# Orientational order from the image field: solution with a two-level model

**Question.** A rigid point dipole $p$ is held at height $z$ above a flat surface and can take any orientation. Find the smallest set of energy levels that reproduces both its weak-field order and its full alignment in a strong field. Solve this model and compare it with the free rotor.

**Premises.** The substrate fills the half-space below the surface and has the static, local relative permittivity $\varepsilon>1$. Above it is vacuum. SI units are used, $\theta$ is the angle between the dipole and the surface normal, and $c=\cos\theta$. The orientations are classical and in equilibrium at temperature $T$. The order parameter is $S=\langle P_2(c)\rangle=\tfrac32\langle c^2\rangle-\tfrac12$.

## (a) Energy of the dipole in its image field

A charge $q$ above the surface has the image charge $-gq$ at the mirror point, with $g=(\varepsilon-1)/(\varepsilon+1)$. The dipole $p(\sin\theta,0,\cos\theta)$ therefore has the image dipole $gp(-\sin\theta,0,\cos\theta)$ at distance $2z$. The field of the image at the position of the dipole is

$$\mathbf E=\frac{gp}{32\pi\varepsilon_0z^3}\,(\sin\theta,\,0,\,2\cos\theta).$$

This field is proportional to $p$, so building up the dipole from zero gives the energy $U=-\tfrac12\,\mathbf p\cdot\mathbf E$:

$$U=-\frac{gp^2}{64\pi\varepsilon_0z^3}(1+c^2)=-b\,k_BT\,(1+c^2),\qquad b=\frac{gp^2}{64\pi\varepsilon_0z^3k_BT}.$$

The term without $c$ cancels in thermal averages. Each orientation has the weight $e^{bc^2}$.

## (b) The smallest set of levels

If all allowed orientations had the same $c^2$, they would have the same energy, and $S$ would not depend on $b$. At least two values of $c^2$ are needed.

For $b\to\infty$ the level with the largest $c^2$ takes all the population. Full alignment, $S\to1$, thus requires a level at $c^2=1$. Let it hold the fraction $w$ of the orientations, and let the others have $c^2=q$.

For weak fields, expansion of the weight gives

$$\langle c^2\rangle=m_1+b\,(m_2-m_1^2)+\dots,\qquad m_n=\langle c^{2n}\rangle_{b=0}.$$

A free rotor has $c$ uniformly distributed between $-1$ and $1$, so $m_1=\tfrac13$ and $m_2=\tfrac15$. Zero order at $b=0$ and the same slope as the free rotor require these two values in the model:

$$w+(1-w)q=\tfrac13,\qquad w+(1-w)q^2=\tfrac15.$$

Subtracting each equation from 1 gives $(1-w)(1-q)=\tfrac23$ and $(1-w)(1-q^2)=\tfrac45$. Their ratio is $1+q=\tfrac65$. Hence

$$q=\tfrac15,\qquad w=\tfrac16.$$

Six axes of equal weight realise this: one along the normal and five with $c^2=\tfrac15$. With both senses of each axis there are 12 orientations, 2 in the lower level and 10 in the upper one.

## (c) Closed solution

The gap between the levels is

$$\Delta=\tfrac45\,b\,k_BT=\frac{gp^2}{80\pi\varepsilon_0z^3}.$$

It does not depend on temperature. The lower level has $P_2=1$ and the upper one $P_2=-\tfrac15$. With the degeneracy ratio $1:5$,

$$S_\mathrm{m}=\frac{e^{b}-e^{b/5}}{e^{b}+5e^{b/5}}=\boxed{\frac{e^{4b/5}-1}{e^{4b/5}+5}}.$$

The fraction of molecules along the normal is $e^{4b/5}/(e^{4b/5}+5)$.

## (d) General statement for the free rotor

The orientation integral is

$$Z=\int_0^1e^{bc^2}dc=\frac{e^bF(\sqrt b)}{\sqrt b},\qquad F(x)=e^{-x^2}\int_0^xe^{t^2}dt,$$

where $F$ is the Dawson function. Integration by parts gives

$$\int_0^1c^2e^{bc^2}dc=\frac{e^b}{2b}-\frac{Z}{2b}.$$

Division by $Z$ and insertion into $S$ yield

$$\boxed{S_\mathrm{c}=\frac34\left[\frac{1}{\sqrt b\,F(\sqrt b)}-\frac1b\right]-\frac12}.$$

## (e) Comparison

**Weak field.** To second order in $b$,

$$S_\mathrm{m}=\frac{2b}{15}+\frac{8b^2}{225}+\dots,\qquad S_\mathrm{c}=\frac{2b}{15}+\frac{4b^2}{315}+\dots$$

The linear terms agree exactly. The first difference is $S_\mathrm{m}-S_\mathrm{c}=4b^2/175+\dots$. It arises from the next moment, $m_3$, which is $\tfrac{13}{75}$ in the model and $\tfrac17$ for the free rotor.

**Strong field.** Both order parameters tend to 1, but at different rates. In the model,

$$1-S_\mathrm{m}=\frac{6}{e^{4b/5}+5}\to6e^{-4b/5}.$$

For the free rotor, put $u=1-c^2$. The weight in $u$ is proportional to $e^{-bu}/\sqrt{1-u}$, so $\langle u\rangle\to1/b$ and

$$1-S_\mathrm{c}=\tfrac32\langle u\rangle\to\frac{3}{2b}.$$

The free rotor has orientations arbitrarily close to the normal, at arbitrarily small energy cost. The model has a finite gap, which makes its approach exponential.

The comparison in (e) is illustrated by plotting $S_\mathrm{m}$ and $S_\mathrm{c}$ against $b$, the only parameter on which they depend, together with their common linear term $2b/15$. Both curves start along this line, then the two-level curve rises above that of the free rotor and comes close to 1 while the free rotor is still clearly short of full alignment.

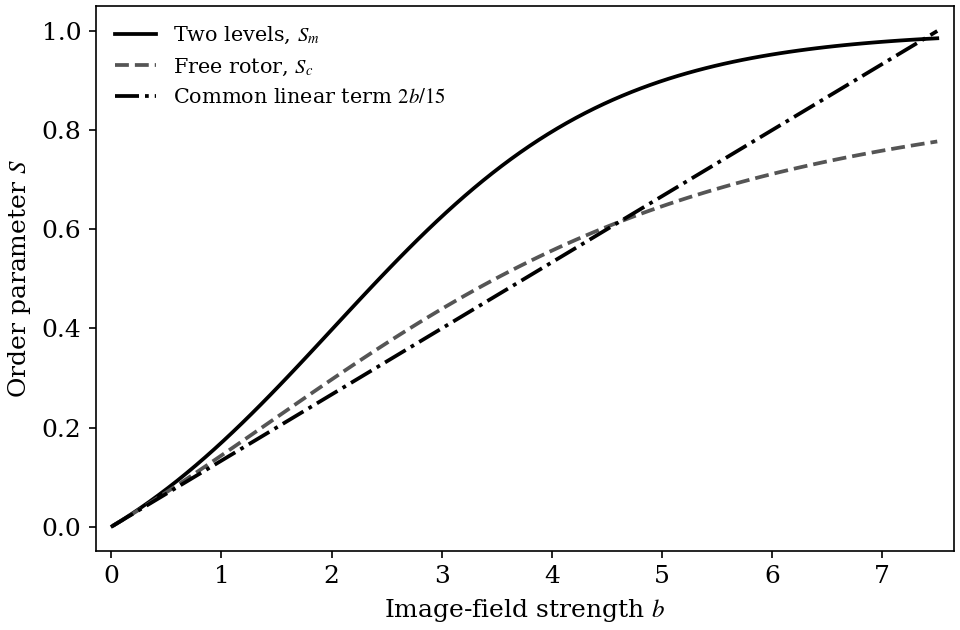

**Numbers.** Consider a model polar process-gas molecule above a model metal electrode at 300 K. The assumed dipole moment is 1.1 D, the assumed height is 0.25 nm, and the assumed image factor is $g=$ 1, the limit $\varepsilon\to\infty$. These give $b=$ 0.117 and a gap of 2.42 meV. The model puts 18.0 % of the molecules along the normal, against 16.7 % without the image field.

The first row of the table belongs to this molecule. The other two rows are chosen values of $b$.

| $b$ | Two levels, $S_\mathrm{m}$ | Free rotor, $S_\mathrm{c}$ |
|---:|---:|---:|
| 0.117 | 0.0161 | 0.0158 |
| 1 | 0.170 | 0.144 |
| 5 | 0.899 | 0.646 |

For the molecule, the common linear term $2b/15$ is 0.0156. The two-level result exceeds the free-rotor result by 2.0 %. In the last row the excess is 39 %.

**Result.** Two levels with degeneracies 2 and 10 reproduce exactly the zero order parameter at $b=0$, the initial slope $2/15$ and the fully aligned limit of the free rotor. Between these limits, the Dawson-function formula gives the order of the free rotor.